\section*{Self-limited decay of a floating negative bitline}

A write-assist circuit pushes an SRAM bitline below ground and then lets it float. Access transistors whose wordlines are at ground now have a source that is more negative than their gate, so they leak more than at zero bitline voltage. This guide derives how the negative voltage decays and shows that the voltage left after a given time has an upper bound that no increase of the initial boost can lift. At each stop marked \emph{Predict}, write down your answer before reading on.

\subsection*{1. Premises and sign conventions}

All voltages are measured from ground. The bitline voltage is written $V_{BL}=-u$, so $u>0$ means a bitline below ground. At $t=0$ the driver disconnects and $u=u_0>0$. The premises are:

\begin{enumerate}
\item The floating bitline has a constant capacitance $C$ to conductors whose potentials stay fixed for $t>0$.
\item $N$ identical n-channel access transistors connect it to $N$ cells. All their gates and bodies are at ground, so every row is unselected.
\item Each cell holds its node on this bitline's side at the fixed high level $V_1>0$.
\item Channel current through these transistors is the sole current into the bitline. Junction and gate currents are left out.
\item The transistors stay in weak inversion up to $u=u_0$. Their current is carried by diffusion over a barrier region of potential $\psi$, without recombination, and obeys Boltzmann statistics.
\item The potential $\psi$ responds linearly to the terminal voltages, with constant coupling coefficients $c_G,c_B,c_D,c_S$ for gate, body, drain and source. They are non-negative, add up to 1, and satisfy $c_S<1$.
\item The temperature $T$ is constant. The thermal voltage is $v_T=k_BT/q$, with $q>0$ the elementary charge.
\end{enumerate}

\subsection*{2. How the leakage of one transistor depends on $u$}

For an n-channel transistor the terminal at the lower potential is the source. Here that is the bitline, with $V_S=-u$, and the cell node is the drain, with $V_D=V_1$.

At the source end of the barrier region the electrons are in equilibrium with the source. Their density there is proportional to $\exp[(\psi-V_S)/v_T]$. At the drain end it is proportional to $\exp[(\psi-V_D)/v_T]$. Without recombination the diffusion current is the same at every point of the region, so the density varies linearly between the two ends and the current is proportional to their difference:
\begin{equation}
I=K\left[e^{(\psi-V_S)/v_T}-e^{(\psi-V_D)/v_T}\right].
\label{eq:diff}
\end{equation}
The factor $K$ contains the geometry and the diffusion coefficient, which are taken as independent of $u$.

\paragraph{Predict.} The gate, body and drain voltages are fixed while the source moves down by $u$. By how much does the barrier seen from the source, measured by $\psi-V_S$, change?

\paragraph{Answer.} Let $\psi_0$ be the value of $\psi$ at $V_S=0$. By premise 6 the moving source pulls $\psi$ down by the fraction $c_S$ of its own motion, so $\psi=\psi_0-c_Su$ and
\begin{equation}
\psi-V_S=\psi_0+(1-c_S)u .
\label{eq:barrier}
\end{equation}
The electrons in the source gain $(1-c_S)u$ relative to the barrier. This suggests the definitions
\begin{equation}
n=\frac{1}{1-c_S},\qquad p=n\,\frac{k_BT}{q},\qquad I_0=K e^{\psi_0/v_T}.
\label{eq:defs}
\end{equation}

Here $n$ is the slope factor for a moving source at fixed gate and body. It differs in general from the slope factor $1/c_G$ for a moving gate. If the source does not couple to the barrier, $c_S=0$ and $p=v_T$, whatever the value of $c_G$. If $c_B=c_D=0$, then $1-c_S=c_G$ and the two slope factors coincide.

Inserting (\ref{eq:barrier}) and (\ref{eq:defs}) into (\ref{eq:diff}) gives
\begin{equation}
I(u)=I_0e^{u/p}\left[1-e^{-(V_1+u)/v_T}\right].
\label{eq:fullI}
\end{equation}
The second term in the bracket is the ratio of the two exponentials in (\ref{eq:diff}), in which $\psi$ cancels. For $u\ge 0$ it is at most $e^{-V_1/v_T}$. We now add the premise $V_1\gg v_T$ and drop it:
\begin{equation}
I(u)=I_0e^{u/p}.
\label{eq:I}
\end{equation}
At $u=0$ this equals $I_0$, which is therefore the leakage of one transistor at zero bitline voltage.

\subsection*{3. The charge balance}

\paragraph{Predict.} Does the leakage make $u$ grow or shrink? Fix the sign before writing the differential equation.

\paragraph{Answer.} Conventional current flows from the high cell nodes into the bitline. It raises $V_{BL}$ towards zero and therefore reduces $u$. Since $C$ and the potentials of the surrounding conductors are constant, $C\,dV_{BL}/dt$ equals the total current into the bitline. With $V_{BL}=-u$ and $N$ equal currents,
\begin{equation}
C\frac{du}{dt}=-N I_0e^{u/p}.
\label{eq:ode}
\end{equation}

The right side has the dimension of current and so has the left side. Dividing by $C$ and collecting the constants into one time,
\begin{equation}
\tau=\frac{Cp}{N I_0},\qquad \frac{du}{dt}=-\frac{p}{\tau}\,e^{u/p}.
\label{eq:tau}
\end{equation}
The time $\tau$ is the time in which the zero-bias leakage $NI_0$ would move the bitline by $p$.

\subsection*{4. Integration}

\paragraph{Predict.} The equation is nonlinear in $u$. Which function of $u$ changes at a constant rate?

\paragraph{Answer.} Separate the variables in (\ref{eq:tau}) by multiplying by $e^{-u/p}\,dt$, then integrate from the initial state $(0,u_0)$ to $(t,u)$:
\begin{equation}
\int_{u}^{u_0}e^{-v/p}\,dv=\frac{p}{\tau}\int_0^t dt'.
\label{eq:sep}
\end{equation}
The minus sign has been used to exchange the limits on the left. The left integral is $p\,(e^{-u/p}-e^{-u_0/p})$ and the right side is $pt/\tau$. Dividing by $p$,
\begin{equation}
e^{-u/p}=e^{-u_0/p}+\frac{t}{\tau}.
\label{eq:linear}
\end{equation}
So $e^{-u/p}$ grows linearly in time, at the rate $1/\tau$. Taking the logarithm and restoring the constants gives the decay law
\begin{equation}
u(t)=-p\ln\left[e^{-u_0/p}+\frac{N I_0 t}{Cp}\right].
\label{eq:result}
\end{equation}

\paragraph{Check it yourself.} At $t=0$ the bracket is $e^{-u_0/p}$ and $u=u_0$. Differentiating,
\begin{equation}
\frac{du}{dt}=-\frac{p}{\tau}\,\frac{1}{e^{-u_0/p}+t/\tau}=-\frac{p}{\tau}\,e^{u/p},
\end{equation}
where the last step uses (\ref{eq:linear}). This is (\ref{eq:tau}).

\paragraph{Predict.} How long does the bitline stay below ground?

\paragraph{Answer.} Setting $u=0$ in (\ref{eq:linear}) makes the left side 1, so
\begin{equation}
t_0=\tau\left(1-e^{-u_0/p}\right).
\label{eq:t0}
\end{equation}
We use (\ref{eq:result}) for $0\le t\le t_0$. Since $t_0<\tau$ for every finite $u_0$, a larger boost cannot extend the time below ground beyond $\tau$.

\subsection*{5. Two stages of the decay}

Define the time
\begin{equation}
t_*=\tau e^{-u_0/p}.
\label{eq:tstar}
\end{equation}
Factoring $e^{-u_0/p}$ out of the bracket in (\ref{eq:result}) gives
\begin{equation}
u(t)=u_0-p\ln\left(1+\frac{t}{t_*}\right).
\label{eq:early}
\end{equation}
For $t\ll t_*$ the logarithm is $t/t_*$ to first order, so the voltage starts to fall at the rate $p/t_*$. At $t=t_*$ the loss is $p\ln 2$.

\paragraph{Predict.} What happens to $t_*$ when $u_0$ is raised by $p$?

\paragraph{Answer.} It shrinks by the factor $e$, while the initial rate $p/t_*$ grows by the same factor. The added voltage speeds up its own loss.

To see the second stage, factor $t/\tau$ out of the bracket instead:
\begin{equation}
u(t)=p\ln\frac{\tau}{t}-p\ln\left(1+\frac{t_*}{t}\right),\qquad t>0.
\label{eq:late}
\end{equation}
The initial boost now appears in $t_*$ alone. For $t\gg t_*$ the second term tends to zero, and its contribution is at most $p\,t_*/t$ because $\ln(1+x)\le x$ for $x\ge 0$.

\subsection*{6. The self-limit}

\paragraph{Predict.} Keep $t$ fixed, with $0<t<\tau$, and increase $u_0$ without limit in the formula. What remains?

\paragraph{Answer.} Then $t_*\to 0$, and (\ref{eq:late}) gives
\begin{equation}
u_{\mathrm{lim}}(t)=\lim_{u_0\to\infty}u(t)=p\ln\frac{\tau}{t}=p\ln\frac{Cp}{N I_0t}.
\label{eq:limit}
\end{equation}
The second term of (\ref{eq:late}) lowers $u$ for every finite $u_0$, so
\begin{equation}
u(t)<u_{\mathrm{lim}}(t)
\label{eq:bound}
\end{equation}
for every boost to which the premises apply. The limit is a property of the formula; a real boost must respect premise 5. The bound needs no infinite boost.

How large must a boost be to come close to the bound? From (\ref{eq:tstar}) and (\ref{eq:limit}), $t_*/t=e^{-(u_0-u_{\mathrm{lim}})/p}$. Hence
\begin{equation}
u_{\mathrm{lim}}-u=p\ln\left[1+e^{-(u_0-u_{\mathrm{lim}})/p}\right].
\label{eq:gap}
\end{equation}
The remaining voltage is thus nearly independent of $u_0$ once $u_0$ exceeds $u_{\mathrm{lim}}(t)$ by several $p$. A boost that is ``large'' in this sense depends on the waiting time, since $u_{\mathrm{lim}}$ falls as $t$ grows.

\paragraph{Predict.} If the boost is raised by a small amount, which fraction of the increase is still present at time $t$?

\paragraph{Answer.} Differentiate (\ref{eq:result}) with respect to $u_0$ at fixed $t$:
\begin{equation}
\frac{\partial u}{\partial u_0}=\frac{e^{-u_0/p}}{e^{-u_0/p}+t/\tau}=\frac{t_*}{t_*+t}.
\label{eq:sens}
\end{equation}
At $t=0$ the fraction is 1. At $t=t_*$ it is one half. For $t\gg t_*$ it tends to $t_*/t$.

\paragraph{Why does the limit exist?} By (\ref{eq:sep}), the time needed to descend from $u_0$ to a lower level $u$ is
\begin{equation}
t=\frac{\tau}{p}\int_u^{u_0}e^{-v/p}\,dv<\tau e^{-u/p}.
\label{eq:descent}
\end{equation}
The integral stays finite as its upper limit goes to infinity, so even an arbitrarily high start reaches the level $u$ within a finite time. Compare a bitline discharged through a constant resistance $R$. Its current is $v/R$, and the descent takes
\begin{equation}
RC\int_u^{u_0}\frac{dv}{v}=RC\ln\frac{u_0}{u},
\end{equation}
which grows without bound with $u_0$. The remaining voltage is then $u_0e^{-t/(RC)}$, proportional to the boost. The self-limit comes from the exponential current law.

\subsection*{7. Numerical illustration}

Take a bitline with $N=256$ unselected rows at $T=298.15$~K, left floating at $-150$~mV. We ask for the voltage after $t=5$~ns. The model uses these assumed parameters: $C=30$~fF, $I_0=20$~pA per transistor, $c_S=0.1$ and $V_1=0.7$~V. The voltages and times below are results of this model.

\paragraph{Step 1: slope voltage.} The thermal voltage is $v_T=25.7$~mV and $n=1.11$, so $p=28.5$~mV. The dropped term in (\ref{eq:fullI}) is at most $e^{-V_1/v_T}=1.5 \times 10^{-12}$.

\paragraph{Step 2: time scales.} Equations (\ref{eq:tau}) and (\ref{eq:tstar}) give
\begin{equation}
\tau=167\ \mathrm{ns},\qquad t_*=0.874\ \mathrm{ns}.
\end{equation}

\paragraph{Predict.} Compare $t$ with $t_*$. Will the answer lie closer to the initial boost or to the bound $u_{\mathrm{lim}}$?

\paragraph{Step 3: remaining voltage.} The waiting time exceeds $t_*$, so the second stage has been reached. From (\ref{eq:result}) and (\ref{eq:limit}),
\begin{equation}
u(t)=95.6\ \mathrm{mV},\qquad u_{\mathrm{lim}}(t)=100\ \mathrm{mV}.
\end{equation}
The bitline is at $-95.6$~mV, closer to the bound than to its starting voltage.

\paragraph{Step 4: a stronger boost.} Start instead at $-200$~mV with all other values unchanged. The remaining magnitude becomes 99.4~mV. An additional initial magnitude of 50~mV has left a gain of 3.75~mV, less than one tenth of what was added.

The magnitude $u$ of the bitline voltage is plotted against the time $t$ for three initial boosts, together with the bound $u_{\mathrm{lim}}(t)$, with $N$, $T$, $C$, $I_0$ and $c_S$ as in the example. Each curve first stays near its own $u_0$, then bends down and approaches the bound from below. The higher the boost, the earlier this happens, and at late times the three curves nearly coincide.

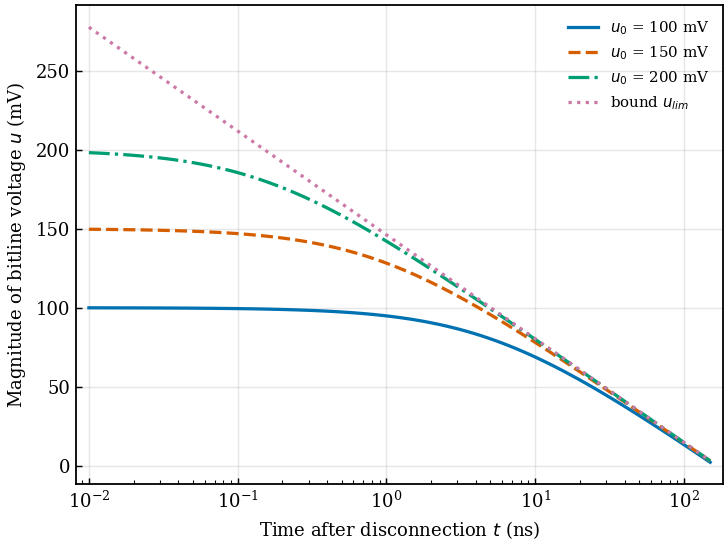

